\textbf{Student.} Your claim is that a one-dimensional well obeys $\sum|E_n|^{3/2}\le\frac{3}{16}\int V^2dx$, whatever its shape. Which premises go in?

\textbf{Lecturer.} Lengths and energies are scaled so that the Schr\"odinger equation reads
\begin{equation}
-\psi''+V(x)\psi=k^2\psi ,\label{se}
\end{equation}
with bound states $E_n=-\kappa_n^2$, $\kappa_n>0$. The potential is real and continuously differentiable, and $|V|+|V'|\le Ce^{-2\gamma|x|}$ for some $C,\gamma>0$. Integrals without limits run over the whole real line. For a wave incident from the left, $R(k)$ is the reflection amplitude, and
\begin{equation}
L(k)=-\ln\left(1-|R(k)|^2\right)\ge0 .
\end{equation}
I shall prove the Zakharov--Faddeev trace formulas
\begin{align}
\int V\,dx&=-4\sum_n\kappa_n+\frac1\pi\int L\,dk,\label{t1}\\
\int V^2dx&=\frac{16}{3}\sum_n\kappa_n^3+\frac4\pi\int k^2L\,dk.\label{t2}
\end{align}
The bound follows by dropping a nonnegative term.

\section*{Scattering data}

\textbf{Student.} How can one function know about both reflection and bound states?

\textbf{Lecturer.} Let $f_+$ be the solution that behaves as $e^{ikx}$ at $+\infty$, and $f_-$ the one that behaves as $e^{-ikx}$ at $-\infty$. With $f_+=e^{ikx}m$, equation \eqref{se} becomes $m''+2ikm'=Vm$. With $m\to1$ at $+\infty$ this is
\begin{equation}
m(x)=1+\int_x^\infty\frac{e^{2ik(y-x)}-1}{2ik}V(y)m(y)\,dy .\label{vol}
\end{equation}
For $\mathrm{Im}\,k\ge0$, $k\ne0$, the fraction is at most $1/|k|$ in modulus. Iteration therefore converges, with $|m|\le\exp(\|V\|_1/|k|)$, where $\|V\|_1=\int|V|dx$. For $\mathrm{Im}\,k>-\gamma$ the decay of $V$ outweighs the growth of the exponential, so the iteration still converges at fixed $x$ and $f_\pm$ are analytic in $k$ there.

For real $k\neq0$, letting $x\to-\infty$ in \eqref{vol} gives $f_+\to ae^{ikx}+be^{-ikx}$ with
\begin{equation}
a=1-\frac1{2ik}\int Vm\,dy,\qquad b=\frac1{2ik}\int e^{2iky}Vm\,dy .\label{ab}
\end{equation}
Dividing by $a$ normalises the incident wave, so $R=b/a$. The Wronskian of $\overline{f_+}$ and $f_+$ is independent of $x$. Its values at the two ends give $|a|^2-|b|^2=1$, hence
\begin{equation}
1-|R|^2=|a|^{-2},\qquad L=\ln|a|^2=\ln(1+|b|^2).
\end{equation}

\textbf{Student.} And the bound states?

\textbf{Lecturer.} Put $w=f_-f_+'-f_-'f_+$. Evaluating it at $-\infty$ gives $w=2ik\,a$, and for $\mathrm{Im}\,k>0$ the first formula in \eqref{ab} still holds, with $a=m(-\infty)$. If $a(k)=0$ there, $f_+$ and $f_-$ are proportional and decay on both sides. That is an eigenfunction, so $k^2$ is real and $k=i\kappa_n$. Conversely, a bound state is proportional to both $f_+$ and $f_-$, so $a(i\kappa_n)=0$.

\textbf{Student.} A double zero would count a level twice.

\textbf{Lecturer.} Differentiate \eqref{se} with respect to $k$, marked by a dot. The Wronskian of $f_-$ with $\dot f_+$ has $x$-derivative $-2kf_-f_+$, and that of $\dot f_-$ with $f_+$ has $+2kf_-f_+$. At $k=i\kappa_n$ the first vanishes at $+\infty$ and the second at $-\infty$. Integrating each from that end and adding gives
\begin{equation}
\dot w(i\kappa_n)=2i\kappa_n\int f_-f_+\,dx\ne0,
\end{equation}
because $f_-$ is a nonzero multiple of $f_+$, which is real at $k=i\kappa_n$. Each zero is simple.

The zeros are also finite in number. They stay bounded because $a=1+O(1/|k|)$. They cannot accumulate at a real $k\ne0$, where $|a|\ge1$, nor at $k=0$, where $w$ is analytic and not identically zero. Moreover $|w|=2|k||a|\ge2|k|$ on the real axis, so $w$ has at most a simple zero at $k=0$. Thus $\ln|a|$ is at worst logarithmic there.

\section*{Rebuilding $a$ from the data}

\textbf{Lecturer.} Divide out the zeros:
\begin{equation}
A(k)=a(k)\prod_n\frac{k+i\kappa_n}{k-i\kappa_n}.
\end{equation}
Each factor has modulus one on the real axis, so $\ln|A|^2=L$ there. In the upper half-plane $A$ is analytic without zeros. Choose the branch with $\ln A\to0$ at infinity, where $\ln A=O(1/|k|)$. Let $\lambda>0$. Cauchy's theorem, closed by a large upper semicircle and a small indentation at $k=0$ whose contributions vanish, gives
\begin{equation}
\ln A(i\lambda)=\frac1{2\pi i}\int\frac{\ln A(q)}{q-i\lambda}dq,\qquad
0=\frac1{2\pi i}\int\frac{\ln A(q)}{q+i\lambda}dq .
\end{equation}
Subtract. By \eqref{vol} and \eqref{ab}, $a$ is real on the positive imaginary axis, and so is $A$. Since $A$ has no zero there and tends to $1$, $\ln A(i\lambda)$ is real. Taking real parts, for $\lambda$ above every $\kappa_n$,
\begin{equation}
\ln a(i\lambda)=\sum_n\ln\frac{\lambda-\kappa_n}{\lambda+\kappa_n}+\frac\lambda{2\pi}\int\frac{L(q)}{q^2+\lambda^2}dq.\label{disp}
\end{equation}

\textbf{Student.} You will expand this in $1/\lambda$. Who guarantees that $\int q^2L\,dq$ exists?

\textbf{Lecturer.} One integration by parts in \eqref{ab} gives
\begin{equation}
b=\frac{1}{4k^2}\int e^{2iky}(Vm)'\,dy .
\end{equation}
For $|k|\ge1$ both $m$ and $m'=-\int_x^\infty e^{2ik(y-x)}Vm\,dy$ are bounded, so $b=O(k^{-2})$. Then $L\le|b|^2=O(k^{-4})$ and the integral exists. Now write
\begin{equation}
\frac\lambda{q^2+\lambda^2}=\frac1\lambda-\frac{q^2}{\lambda^3}\,\frac{\lambda^2}{q^2+\lambda^2}.
\end{equation}
The last fraction rises to 1 as $\lambda\to\infty$, so monotone convergence applies. With $\ln\frac{\lambda-\kappa}{\lambda+\kappa}=-\frac{2\kappa}\lambda-\frac{2\kappa^3}{3\lambda^3}+O(\lambda^{-5})$,
\begin{equation}
\begin{aligned}
\ln a(i\lambda)={}&\frac1\lambda\left[-2\sum_n\kappa_n+\frac1{2\pi}\int L\,dq\right]\\
&-\frac1{\lambda^3}\left[\frac23\sum_n\kappa_n^3+\frac1{2\pi}\int q^2L\,dq\right]+o(\lambda^{-3}).
\end{aligned}\label{right}
\end{equation}

\section*{Computing $a$ from the potential}

\textbf{Student.} So far $V$ has not appeared on its own.

\textbf{Lecturer.} It enters through a Riccati equation. At $k=i\lambda$ we have $m''-2\lambda m'=Vm$. For large $\lambda$, $m$ is uniformly close to 1, so $\sigma=m'/m$ is defined and
\begin{equation}
\sigma'+\sigma^2-2\lambda\sigma=V .\label{ric}
\end{equation}
Since $m'=-\int_x^\infty e^{-2\lambda(y-x)}Vm\,dy$, $\sigma$ is integrable and vanishes at both ends. Also $\ln a(i\lambda)=\ln m(-\infty)=-\int\sigma\,dx$. Integrating \eqref{ric} over the line,
\begin{equation}
\ln a(i\lambda)=\frac1{2\lambda}\left[\int V\,dx-\int\sigma^2dx\right].\label{id}
\end{equation}

\textbf{Student.} You have traded one unknown for another.

\textbf{Lecturer.} For one that is needed to leading order. Substituting $y=x+t$,
\begin{equation}
2\lambda m'(x)=-\int_0^\infty2\lambda e^{-2\lambda t}\,V(x+t)\,m(x+t)\,dt .
\end{equation}
The weight $2\lambda e^{-2\lambda t}$ has unit area and mean $1/(2\lambda)$. In the square-integral norm, replacing $V(x+t)$ by $V(x)$ costs at most $\|V'\|_2/(2\lambda)$, and replacing $m$ by 1 costs at most $\sup|m-1|\,\|V\|_2$. Both tend to zero, so $2\lambda\sigma\to-V$ in that norm and $4\lambda^2\int\sigma^2dx\to\int V^2dx$. Hence
\begin{equation}
\ln a(i\lambda)=\frac1{2\lambda}\int V\,dx-\frac1{8\lambda^3}\int V^2dx+o(\lambda^{-3}).\label{left}
\end{equation}
Equate \eqref{left} with \eqref{right}. The coefficients of $1/\lambda$, multiplied by 2, give \eqref{t1}. Those of $1/\lambda^3$, multiplied by $-8$, give \eqref{t2}.

\section*{The bounds and their sharpness}

\textbf{Lecturer.} Both integrals of $L$ are nonnegative, so
\begin{equation}
\sum_n|E_n|^{3/2}\le\frac3{16}\int V^2dx,\qquad
\sum_n\kappa_n\ge-\frac14\int V\,dx .\label{bounds}
\end{equation}
Since $L$ is continuous for $k\neq0$, equality in either one holds precisely when $R(k)=0$ for every real $k\ne0$.

\textbf{Student.} Perhaps no well manages that, and $3/16$ could be lowered.

\textbf{Lecturer.} A Darboux ladder builds such wells. Let
\begin{equation}
H_\nu=-\frac{d^2}{dx^2}-\nu(\nu+1)\,\mathrm{sech}^2x,\qquad
D_\nu=\frac d{dx}+\nu\tanh x .
\end{equation}
Multiplying out, with $D_\nu^\dagger=-d/dx+\nu\tanh x$,
\begin{equation}
D_\nu^\dagger D_\nu=H_\nu+\nu^2,\qquad D_\nu D_\nu^\dagger=H_{\nu-1}+\nu^2 .
\end{equation}
Take $\nu>0$. The equation $D_\nu\psi=0$ has the normalisable solution $\psi=\mathrm{sech}^\nu x$, so $H_\nu$ has a level with $\kappa=\nu$. The operators $D_\nu$ and $D_\nu^\dagger$ map the other bound states of $H_\nu$ and those of $H_{\nu-1}$ onto each other at equal energy. Nothing is lost from $H_{\nu-1}$, because $D_\nu^\dagger\chi=0$ gives $\chi=\cosh^\nu x$, which is not normalisable. Each step up therefore adds one level, $\kappa=\nu$.

\textbf{Student.} What happens to the reflection?

\textbf{Lecturer.} Apply $D_\nu^\dagger$ to a scattering state of $H_{\nu-1}$. On the left, where $\tanh x\to-1$, the incident wave acquires the factor $-(\nu+ik)$ and the reflected wave $-(\nu-ik)$. On the right a purely outgoing wave stays outgoing. So
\begin{equation}
R_\nu=\frac{\nu-ik}{\nu+ik}\,R_{\nu-1},\qquad |R_\nu|=|R_{\nu-1}| .\label{same}
\end{equation}
Starting from free motion, $\nu=0$, every positive integer $\nu$ gives a reflectionless well and equality in \eqref{bounds}. For $\nu=1$ there is one level, $\kappa=1$, and $\int V^2dx=4\int\mathrm{sech}^4x\,dx=16/3$. No constant below $3/16$ can work.

\section*{A deep well with 20 levels}

\textbf{Student.} Integers are hand-picked. Show me a deep well that does reflect.

\textbf{Lecturer.} Take $\nu=n-\frac12$. The ladder then starts at $\nu=-\frac12$, the barrier $V_b=+\frac14\mathrm{sech}^2x$. It has no bound state, since its Hamiltonian is nonnegative. After $n$ steps
\begin{equation}
V=-\left(n^2-\tfrac14\right)\mathrm{sech}^2x,\qquad
\kappa=\tfrac12,\tfrac32,\dots,n-\tfrac12 .
\end{equation}
By \eqref{same} the well and the barrier share the same $L$. Apply \eqref{t1} and \eqref{t2} to the barrier:
\begin{equation}
\frac1\pi\int L\,dk=\int V_b\,dx=\frac12,\qquad
\frac4\pi\int k^2L\,dk=\int V_b^2dx=\frac1{12}.\label{bar}
\end{equation}
For the well this means
\begin{equation}
\frac3{16}\int V^2dx-\sum\kappa^3=\frac1{64},\qquad
\sum\kappa+\frac14\int V\,dx=\frac18,\label{gap}
\end{equation}
for every $n$.

\textbf{Student.} That uses the trace formulas to illustrate themselves. Is there an independent check?

\textbf{Lecturer.} Solve the barrier directly. With $z=(1-\tanh x)/2$, the equation for $m$ is hypergeometric, and $m={}_2F_1(\frac12,\frac12;1-ik;z)$. Gauss's theorem at $z=1$, for $\mathrm{Im}\,k>0$ and continued to real $k\ne0$, gives
\begin{equation}
a=\frac{\Gamma(1-ik)\Gamma(-ik)}{\Gamma(\frac12-ik)^2},\qquad 1-|R|^2=\tanh^2\pi k .
\end{equation}
Then $L=4\sum_{j\ \mathrm{odd}}e^{-2\pi j|k|}/j$, summed over positive odd $j$. Integrating term by term, with $\sum j^{-2}=\pi^2/8$ and $\sum j^{-4}=\pi^4/96$, yields $\int L\,dk=\pi/2$ and $\int k^2L\,dk=\pi/48$. Both agree with \eqref{bar}.

\textbf{Student.} Where does the semiclassical limit come in?

\textbf{Lecturer.} Replace the level sum by a phase-space integral with one state per area $2\pi$. Where $V<0$, the momentum integral is
\begin{equation}
\frac1{2\pi}\int_{-\sqrt{-V}}^{\sqrt{-V}}(-V-p^2)^{3/2}dp=\frac3{16}V^2 .
\end{equation}
For a potential that is nowhere positive, the semiclassical sum equals the right side of the bound. In our family that side grows as $n^4/4$ while the gap stays at $1/64$, so the ratio of the two sides tends to 1 as $n\to\infty$.

The gap $\frac3{16}\int V^2dx-\sum\kappa^3$ is plotted for the scaled wells $V=-\nu(\nu+1)\,\mathrm{sech}^2x$ with $\nu$ varied continuously, the levels being the positive members of $\kappa=\nu,\nu-1,\dots$. It vanishes at every positive integer $\nu$, where the well is reflectionless, and climbs back to the same maximum, $1/64$, at each half-integer, however deep the well.

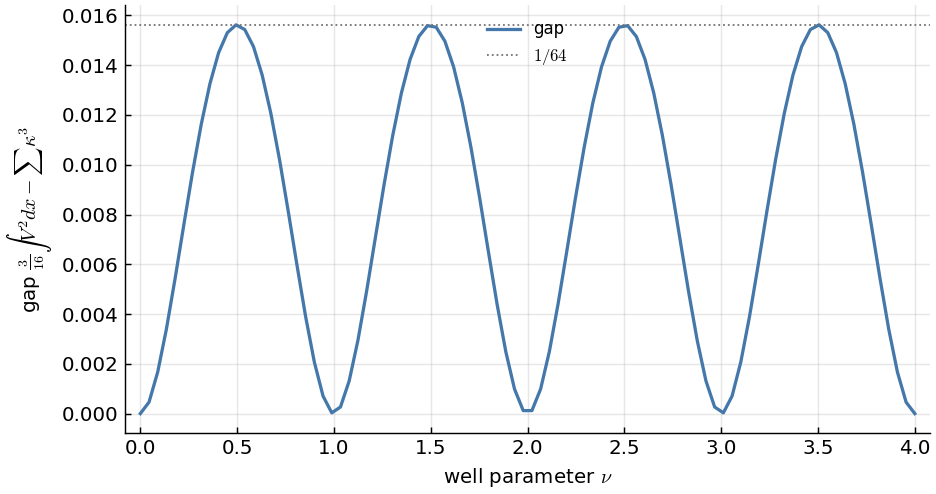

Now restore units for an electron in a model semiconductor well $V=-U\,\mathrm{sech}^2(x/\ell)$, with assumed effective mass $m_*$ equal to 0.2 free-electron masses and assumed length $\ell$ of 10 nm. The energy scale $\varepsilon=\hbar^2/(2m_*\ell^2)$ is 1.90 meV. For $n=$ 20 the depth $U=(n^2-\frac14)\varepsilon$ is 0.762 eV. The levels $-\kappa^2\varepsilon$ lie between 0.724 eV and 0.476 meV below the rim. In these units the bound reads
\begin{equation}
\sum_n|E_n|^{3/2}\le\frac3{16}\,\frac{\sqrt{2m_*}}\hbar\int V^2dx=\frac{\sqrt{2m_*}}{4\hbar}\,U^2\ell .
\end{equation}
The left side is 3.3216678 eV$^{3/2}$ and the right side is 3.3216691 eV$^{3/2}$. The gap, $\varepsilon^{3/2}/64$, is 0.0411 meV$^{3/2}$, or 0.391 parts per million of the right side.

\textbf{Student.} So the model well reflects, and the inequality is strict by that amount.

\textbf{Lecturer.} Yes, and by \eqref{t2} the whole gap is the reflection term $\frac3{4\pi}\int k^2L\,dk$, multiplied by $\varepsilon^{3/2}$.